# Radial doping uniformity in a stack of source and silicon wafers

Solid source discs and silicon wafers of the same radius $R$ alternate along the axis of a furnace tube. Each gap, of width $L$, is bounded by a source face at $z=0$ and a wafer face at $z=L$, and it is open to the tube at $r=R$. The problems below rest on four premises.

1. The stack is isothermal and axially symmetric, and the carrier gas in the gap is at rest. The dopant travels as one dilute vapour species, of number density $n(r,z)$, which carries one dopant atom per molecule and does not react in the gas.
2. The mean free path is much less than $L$, and the vapour obeys Fick's law with a constant diffusivity $D_g$.
3. The source emits the net flux $k_s(c_{eq}-n)$, where $c_{eq}$ is the density of vapour in equilibrium with it. The wafer takes up and retains the flux $k_w n$. In each flux $n$ is the density at that face. The exchange velocity $k_s$, the uptake velocity $k_w$ and $c_{eq}$ are positive constants.
4. The gas in the tube holds the density at the open edge at a constant value $c_e\ge 0$.

In the steady state the density therefore satisfies

$$\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial n}{\partial r}\right)+\frac{\partial^2 n}{\partial z^2}=0, \tag{1}$$

with $n(R,z)=c_e$ and

$$-D_g\frac{\partial n}{\partial z}\bigg|_{z=0}=k_s\,[c_{eq}-n(r,0)],\qquad -D_g\frac{\partial n}{\partial z}\bigg|_{z=L}=k_w\,n(r,L). \tag{2}$$

We write $k=k_s+k_w$ and define the Biot numbers $B_s=k_sL/D_g$, $B_w=k_wL/D_g$ and $B=B_s+B_w$. A *thin gap* means $B\ll1$ and $L\ll R$.

## Problem 1. The gap without an edge

Find the density $n_\infty(z)$ between a source and a wafer of unlimited radius. Show that it becomes uniform across the gap for $B\ll1$, and find its limiting value.

**Solution.** With no dependence on $r$, Eq. (1) makes $n_\infty$ linear in $z$. One flux $J$ then leaves the source, crosses the gas and enters the wafer:

$$J=k_s[c_{eq}-n_\infty(0)]=\frac{D_g}{L}[n_\infty(0)-n_\infty(L)]=k_w n_\infty(L).$$

The three density drops $J/k_s$, $JL/D_g$ and $J/k_w$ add up to $c_{eq}$, so

$$J=\frac{c_{eq}}{1/k_s+L/D_g+1/k_w}.$$

Using $n_\infty(L)=J/k_w$ and the slope $-J/D_g$ gives

$$n_\infty(z)=c_p\,\frac{1+B_w(1-z/L)}{1+B_sB_w/B},\qquad c_p=\frac{k_s\,c_{eq}}{k_s+k_w}. \tag{3}$$

The densities at the two faces stand in the ratio $1+B_w$. Because $B_sB_w\le B^2/4$, the density at the wafer lies below $c_p$ by a fraction of at most $B/4$. For $B\ll1$ the gap is thus filled uniformly at the *plateau concentration* $c_p$. At this concentration emission and uptake balance, $k_s(c_{eq}-c_p)=k_wc_p$, and its value is independent of $L$ and $D_g$.

## Problem 2. The radial equation

Derive an equation for the gap average $c(r)=L^{-1}\int_0^L n\,dz$ in a thin gap. Identify its length scale and the time needed to reach the steady state.

**Solution.** Multiply Eq. (1) by $D_g$ and integrate over $z$. The second term gives the difference of $D_g\,\partial n/\partial z$ between the two faces, which Eq. (2) supplies:

$$D_gL\,\frac1r\frac{d}{dr}\left(r\frac{dc}{dr}\right)+k_s[c_{eq}-n(r,0)]-k_w\,n(r,L)=0.$$

Following Problem 1, we take the density to be uniform across a thin gap and replace both face values by $c(r)$. Problem 6 derives the corrections to this step. The exchange terms become $k_sc_{eq}-kc=-k(c-c_p)$, and hence

$$\frac1r\frac{d}{dr}\left(r\frac{dc}{dr}\right)=\frac{c-c_p}{\lambda^2},\qquad \lambda=\sqrt{\frac{D_gL}{k_s+k_w}}. \tag{4}$$

The sum of the velocities appears because both faces oppose a departure from the plateau. A local excess of vapour raises the uptake by the wafer and lowers the net emission of the source.

Outside the steady state the left side of the averaged balance equals $L\,\partial c/\partial t$. A deviation $u$ from the steady profile then vanishes at the edge and obeys

$$\frac{\partial u}{\partial t}=D_g\nabla_r^2u-\frac{u}{\tau},\qquad \tau=\frac Lk,$$

where $\nabla_r^2$ is the radial operator of Eq. (4). The product $u\,e^{t/\tau}$ satisfies the plain diffusion equation. By the maximum principle, the largest value of $|u|$ decays at least as fast as $e^{-t/\tau}$. Since $\lambda=\sqrt{D_g\tau}$, the length $\lambda$ is the diffusion length belonging to this exchange time. For a predeposition of duration $t\gg\tau$ the steady profile fixes the dose per unit area,

$$Q(r)=k_w\,c(r)\,t, \tag{5}$$

so the dose and the vapour have the same radial shape.

## Problem 3. The radial profile

Solve Eq. (4) with $c(R)=c_e$. Decide whether the centre or the edge of the wafer receives the larger dose.

**Solution.** Put $x=r/\lambda$ and $g=c-c_p$. Equation (4) becomes

$$\frac{d^2g}{dx^2}+\frac1x\frac{dg}{dx}-g=0,$$

the modified Bessel equation of order zero, with the solutions $I_0(x)$ and $K_0(x)$. The function $K_0$ diverges logarithmically on the axis, where the density is finite, so its coefficient is zero. The edge condition fixes the coefficient of $I_0$:

$$\boxed{\,c(r)=c_p+(c_e-c_p)\,\frac{I_0(r/\lambda)}{I_0(R/\lambda)}\,} \tag{6}$$

For later use we define

$$X=\frac R\lambda,\qquad \eta=\frac{c_e}{c_p},\qquad \delta=1-\eta,\qquad f(r)=\frac{I_0(r/\lambda)}{I_0(X)},$$

so that $c=c_p(1-\delta f)$. The series

$$I_0(x)=\sum_{m=0}^\infty\frac{(x/2)^{2m}}{(m!)^2}=1+\frac{x^2}{4}+\frac{x^4}{64}+\dots$$

has positive coefficients. Hence $f$ rises monotonically from $1/I_0(X)$ on the axis to 1 at the edge.

For $c_e<c_p$ the dose is largest at the centre, and for $c_e>c_p$ it is largest at the edge. For $c_e=c_p$ it is uniform at every $X$. A tube filled with saturated vapour, $c_e=c_{eq}$, overdopes the edge relative to the centre, because $c_{eq}>c_p$.

## Problem 4. Mean dose and dopant balance

Find the area average $\bar c$ of the profile. Calculate the rate at which dopant leaves through the edge of the gap, and check it against the exchange at the two faces.

**Solution.** We use the identities $I_0'=I_1$ and $(xI_1)'=xI_0$. The second gives the area average of $f$:

$$F=\frac{2}{R^2}\int_0^Rf\,r\,dr=\frac{2I_1(X)}{X\,I_0(X)}. \tag{7}$$

Therefore

$$\bar c=c_p(1-\delta F)=(1-F)\,c_p+F\,c_e,\qquad \bar Q=k_w\bar c\,t. \tag{8}$$

Since $0<f<1$ inside the gap, $F$ lies between 0 and 1. It is the weight with which the gas in the tube enters the mean dose.

The outward flow through the edge, whose area is $2\pi RL$, is

$$\Phi=-2\pi RL\,D_g\frac{dc}{dr}\bigg|_R=\frac{2\pi RLD_g}{\lambda}(c_p-c_e)\frac{I_1(X)}{I_0(X)}=\pi R^2k\,(c_p-c_e)F,$$

where the last step uses $D_gL=k\lambda^2$. The net emission of the source less the uptake of the wafer is

$$\pi R^2[k_s(c_{eq}-\bar c)-k_w\bar c]=\pi R^2k\,(c_p-\bar c),$$

which equals $\Phi$ by Eq. (8), as conservation of dopant requires.

With $k_sc_{eq}=kc_p$, the net emission can be written $\pi R^2c_p(k_w+k_s\delta F)$. For $\delta>0$ the fraction of it that escapes to the tube is

$$\chi=\frac{k\,\delta F}{k_w+k_s\,\delta F}. \tag{9}$$

## Problem 5. The narrow rim

Show that for $\lambda\ll R$ the disturbance from the edge is confined to a rim of width $\lambda$.

**Solution.** For large argument,

$$I_\nu(x)=\frac{e^x}{\sqrt{2\pi x}}\left[1-\frac{4\nu^2-1}{8x}+O(x^{-2})\right].$$

Where $r\gg\lambda$, the leading term applies to both Bessel functions in Eq. (6), and

$$c(r)-c_p\simeq(c_e-c_p)\sqrt{\frac Rr}\;e^{-(R-r)/\lambda}. \tag{10}$$

Within a few $\lambda$ of the edge the square root tends to 1 as $X$ grows. The disturbance thus falls by a factor $e$ for each distance $\lambda$ inward. It goes on falling, since $f$ is monotonic, and on the axis it has shrunk to the fraction

$$f(0)=\frac{1}{I_0(X)}\simeq\sqrt{2\pi X}\,e^{-X}$$

of its edge value.

A width valid at every $X$ follows from the integrated disturbance. Define $w$ so that a strip of length $2\pi R$ and width $w$, carrying the full edge disturbance, has the same integral as the true profile. Then $2\pi Rw=\pi R^2F$, or

$$w=\lambda\,\frac{I_1(X)}{I_0(X)}=\lambda\left[1-\frac1{2X}+O(X^{-2})\right]. \tag{11}$$

For $\lambda\ll R$ this gives $w\simeq\lambda$ and $F\simeq2\lambda/R$, the area fraction of a narrow ring of width $\lambda$. The wafer receives the plateau dose $Q_p=k_wc_pt$ wherever $|\delta|f\ll1$.

## Problem 6. Corrections to the thin-gap step

Separate variables in Eqs. (1) and (2), without averaging over the gap. Recover $\lambda$ for $B\ll1$ and find its first correction.

**Solution.** The difference $n-n_\infty$ satisfies Eq. (1), and it satisfies Eq. (2) with $c_{eq}$ set to zero. With $\zeta=z/L$, the separated solutions that are finite on the axis are $\varphi(\zeta)\,I_0(\mu r/L)$, where

$$\varphi''=-\mu^2\varphi,\qquad \varphi'(0)=B_s\varphi(0),\qquad \varphi'(1)=-B_w\varphi(1).$$

The condition at the source selects $\varphi=\cos\mu\zeta+(B_s/\mu)\sin\mu\zeta$. The condition at the wafer then requires

$$(\mu^2-B_sB_w)\sin\mu=\mu B\cos\mu. \tag{12}$$

This is a Sturm–Liouville problem, so the modes belonging to the positive roots $\mu_0<\mu_1<\dots$ form a complete set in which the edge value $c_e-n_\infty(z)$ can be expanded. By the argument of Problem 5, mode $j$ has the radial decay length $L/\mu_j$.

For small $B$ the lowest root is small. Inserting $\tan\mu\simeq\mu(1+\mu^2/3)$ in Eq. (12) gives $(\mu^2-B_sB_w)(1+\mu^2/3)\simeq B$, whence

$$\mu_0^2=B-\tfrac13\left(B_s^2-B_sB_w+B_w^2\right)+O(B^3).$$

Since $B=(L/\lambda)^2$,

$$\frac{L}{\mu_0}=\lambda\left[1+\frac{B_s^2-B_sB_w+B_w^2}{6B}+O(B^2)\right]. \tag{13}$$

The first correction is positive and at most $B/6$.

By the minimum–maximum principle, positive $B_s$ and $B_w$ raise each eigenvalue above its value for impermeable faces, so $\mu_j\ge j\pi$. The higher modes therefore have decay lengths of at most $L/\pi$. Farther than a few gap widths from the edge, the density consists of $n_\infty$ and the lowest mode. Equation (6) reproduces the plateau and the decay length of this solution up to relative corrections of order $B$. The condition $B\ll1$ is the same as $L\ll\lambda$, and it places no restriction on the ratio of $\lambda$ to $R$.

## Problem 7. Measures of uniformity

Define the relative range $U=|Q(0)-Q(R)|/\bar Q$, and the relative standard deviation $S$ of the dose over the wafer area. Find both for any $X$, and examine the limits of large and small $X$.

**Solution.** The profile is monotonic, so its extremes lie at the centre and the edge. Equations (5), (6) and (8) give

$$U=\frac{|\delta|\,[1-1/I_0(X)]}{1-\delta F}. \tag{14}$$

For $S$ we need the area average of $f^2$. The identities of Problem 4 give

$$\frac{d}{dx}\left[\frac{x^2}{2}\left(I_0^2-I_1^2\right)\right]=xI_0^2,$$

so this average is $1-I_1^2(X)/I_0^2(X)$. Subtracting $F^2$ gives the variance of $f$, and

$$S=\frac{|\delta|}{1-\delta F}\sqrt{1-\frac{I_1^2(X)}{I_0^2(X)}-F^2}. \tag{15}$$

*Large $X$.* The expansion in Eq. (11) gives $1/X$ as the leading term of the variance, and $1/I_0(X)$ is exponentially small. Thus

$$U\simeq|\delta|\left(1+\frac{2\delta}{X}\right),\qquad S\simeq\frac{|\delta|}{\sqrt X}. \tag{16}$$

A narrow rim makes $S$ small because it occupies little area. The range tends to $|\delta|$, since the edge stays at $c_e$ and the centre at $c_p$.

*Small $X$.* The series for $I_0$ gives $f=1-(R^2-r^2)/4\lambda^2+O(X^4)$ and $F=1-X^2/8+O(X^4)$. The profile becomes a parabola anchored at the edge value:

$$c(r)\simeq c_e+(c_p-c_e)\,\frac{R^2-r^2}{4\lambda^2}. \tag{17}$$

Over the area of the wafer, $r^2/R^2$ is distributed uniformly between 0 and 1, with standard deviation $1/\sqrt{12}$. For fixed $\eta>0$ and $X\to0$,

$$U\simeq\frac{|\delta|}{\eta}\,\frac{X^2}{4},\qquad S\simeq\frac{|\delta|}{\eta}\,\frac{X^2}{8\sqrt3}. \tag{18}$$

For $0<\eta<1$, Eq. (16) shows that both measures grow as $X$ is lowered from large values, while Eq. (18) shows that both vanish as $X\to0$. Each therefore passes through a maximum at an intermediate $X$.

A tube swept clean of dopant, $c_e=0$, is a separate case. Equation (17) then reads

$$c(r)\simeq\frac{k_sc_{eq}\,(R^2-r^2)}{4D_gL}.$$

The mean is half the central value, so $U\to2$ and $S\to1/\sqrt3$, while the mean dose vanishes as $X^2$. A long $\lambda$ yields a uniform dose provided that the tube maintains a nonzero edge concentration.

## Problem 8. A low-pressure stack

Wafers of radius 100 mm stand at a gap of 4 mm from their sources and are doped for 1800 s at 1200 K. The vapour and the surfaces form a model system with these assumed parameters:

- $D_g=D_0=$ 2 cm²/s at the carrier pressure $p_0=$ 100 kPa;
- $k_s=$ 0.4 cm/s and $k_w=$ 0.1 cm/s;
- $c_{eq}=$ 10¹³ cm⁻³, with a molecular mass of $M=$ 70 amu;
- an edge concentration fixed at $\eta=$ 0.7.

At fixed temperature the kinetic theory of dilute gases gives $D_g=D_0p_0/p$. Assume that $k_s$, $k_w$, $c_{eq}$ and $c_e$ do not depend on the pressure $p$.

(a) Find the pressure at which $\lambda=R$, and tabulate the uniformity from 100 kPa down to 1 kPa.

(b) Check the premises over this range.

(c) Describe the dose at a working pressure of 2 kPa.

**Solution.** (a) The plateau does not depend on $D_g$. At every pressure $c_p=$ 8.00 × 10¹² cm⁻³ and $Q_p=$ 1.44 × 10¹⁵ cm⁻². From Eq. (4),

$$X=\sqrt{\frac{p}{p_R}},\qquad p_R=\frac{p_0D_0L}{kR^2}, \tag{19}$$

so $\lambda$ equals the wafer radius at $p_R=$ 1.60 kPa. Equations (6), (8), (14) and (15) give the following values for the model.

| $p$ (kPa) | $\lambda$ (mm) | $X$ | $c(0)/c_p$ | $\bar c/c_p$ | $U$ (%) | $S$ (%) |
|---|---|---|---|---|---|---|
| 100 | 12.6 | 7.91 | 0.999 | 0.929 | 32.2 | 8.60 |
| 40 | 20 | 5 | 0.989 | 0.893 | 32.4 | 9.15 |
| 10 | 40 | 2.50 | 0.909 | 0.816 | 25.6 | 7.37 |
| 2 | 89.4 | 1.12 | 0.776 | 0.739 | 10.3 | 2.96 |
| 1 | 126 | 0.791 | 0.742 | 0.721 | 5.81 | 1.68 |

The first reduction of pressure makes both measures worse, as Eq. (16) predicts. Maximising Eq. (15) places the largest $S$ at $X=$ 5.0, or $p=$ 40 kPa. In the last three rows the edge disturbance pulls the centre down towards $c_e$, and both measures fall.

A maximum at intermediate $X$ appears in both $U$ and $S$, plotted from Eqs. (14) and (15) at fixed $\eta=$ 0.7, with the stack at 100 kPa just to its right and the working pressure of 2 kPa well to its left. Towards small $X$ both measures vanish. Towards large $X$ only $S$ does, while $U$ levels off at $|\delta|=$ 30 %, because the edge stays at $c_e$ however narrow the rim becomes.

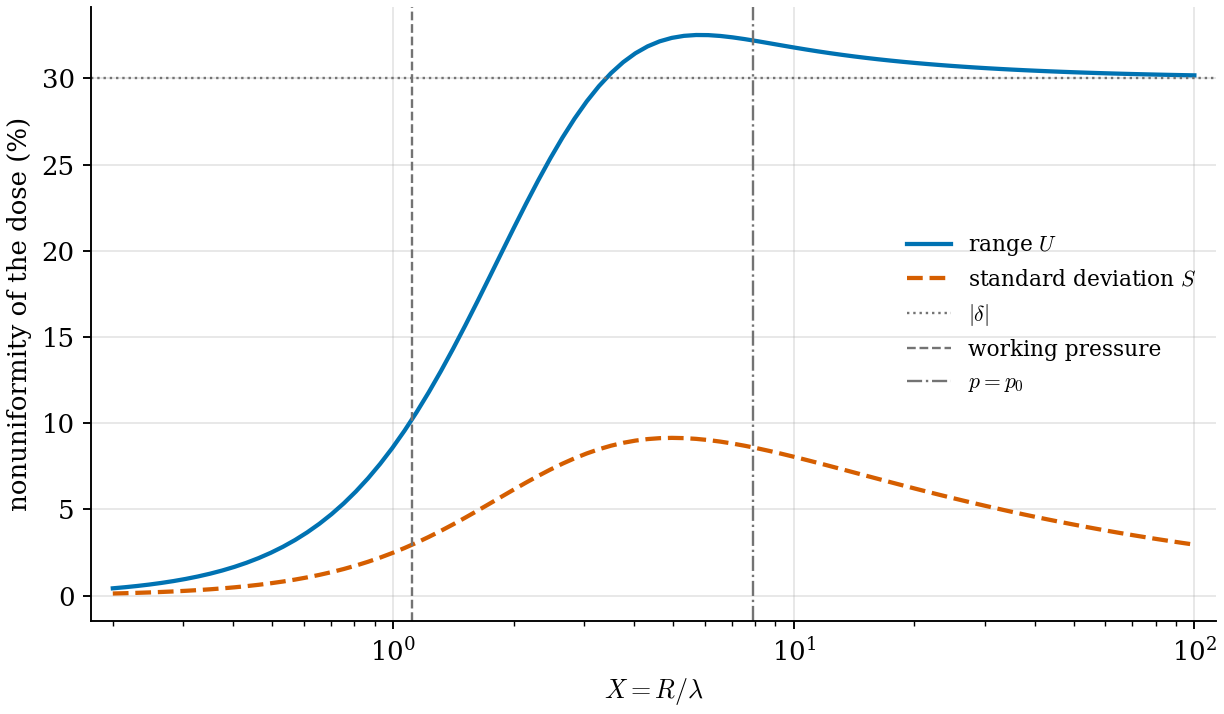

(b) The Biot number is largest at the highest pressure, where $B=$ 0.100. There Eq. (3) puts the density at the wafer 1.6 % below $c_p$, and the lowest root of Eq. (12) gives a decay length 0.86 % above $\lambda$. At the working pressure $B=$ 0.00200. The aspect ratio is $L/R=$ 0.040.

The continuum and dilution premises are most strained at the lowest pressure. We define the mean free path $\ell$ by the kinetic relation $D_g=\bar v\ell/3$, with mean speed $\bar v=\sqrt{8k_BT/\pi M}$, where $k_B$ is Boltzmann's constant and $T$ the temperature. At 1 kPa this gives $\ell/L=$ 0.025. The mole fraction of saturated vapour, $c_{eq}k_BT/p$ for an ideal gas, is 1.7 × 10⁻⁴ at that pressure. Finally, the exchange time $\tau=$ 0.80 s is less than a thousandth of the doping time, so Eq. (5) applies.

(c) At 100 kPa the disturbance occupies a rim of width $w=$ 11.8 mm, and the fraction of it that reaches the axis is $f(0)=$ 0.0026. At the working pressure $\lambda/R=$ 0.894 and $f(0)=$ 0.748, so no part of the wafer lies on the plateau. Equations (5) and (6) give

- $Q=$ 1.12 × 10¹⁵ cm⁻² at the centre,
- $Q=$ 1.09 × 10¹⁵ cm⁻² at half the radius,
- $Q=$ 1.01 × 10¹⁵ cm⁻² at the edge.

The mean dose is 1.06 × 10¹⁵ cm⁻². The limiting form (18) would give a range of 13.4 %, against 10.3 % from Eq. (14). With $\lambda$ close to $R$ we therefore keep the Bessel functions.

## Problem 9. Meeting a uniformity target at low pressure

The stack of Problem 8, run at 2 kPa, is to reach a range of $U_*=$ 5 %. Find how this can be done (a) by enriching the gas in the tube, and (b) by changing the pressure or the gap. (c) Compare the working pressure with 100 kPa as regards the loss of dopant and the sensitivity of the dose to the gas in the tube.

**Solution.** (a) For $0\le\delta\le1$ the numerator of Eq. (14) grows with $\delta$ and the denominator falls. Setting $U=U_*$ gives an equation linear in $\delta$, and the largest permitted edge deficit is

$$\delta_*=\frac{U_*}{1-1/I_0(X)+U_*F}. \tag{20}$$

At the working pressure $\delta_*=$ 0.169, so the edge concentration must be raised to 0.831 of the plateau value. 

(b) With $\eta$ kept at 0.7, the numerical solution of $U=U_*$ from Eq. (14) is $X=$ 0.725, or $\lambda=$ 138 mm. By Eq. (19) the original gap then needs a pressure of 0.842 kPa, at which $\ell/L=$ 0.030.

Equation (19) contains the pressure and the gap in the ratio $p/L$. The same profile is therefore obtained at the working pressure by widening the gap to 9.50 mm, at which $B=$ 0.0048 and the gap is still thin. By either route the mean dose is 0.718 of the plateau dose.

(c) For the original gap and edge concentration, Eq. (9) shows that the fraction of the net emission lost to the tube rises from 27.6 % at 100 kPa to 63.9 % at the working pressure. Differentiating Eq. (8) at fixed $c_p$ gives the sensitivity of the mean dose to the edge concentration:

$$\frac{\partial\ln\bar Q}{\partial\ln c_e}=\frac{\eta F}{1-\delta F}. \tag{21}$$

This rises from 0.178 to 0.825 between the same two pressures. Because $\bar Q$ is a linear combination of $c_e$ and $c_{eq}$, the sensitivity to $c_{eq}$ at fixed $c_e$ is the complement, 0.175 at the working pressure. For this model stack with $\eta=$ 0.7, the dose at the working pressure is more uniform across each wafer than at 100 kPa, and its mean is more sensitive to the gas in the tube than to the facing source. A difference of 1 % in $c_e$ between two gaps of the low-pressure stack produces a difference of 0.82 % between the mean doses of their wafers.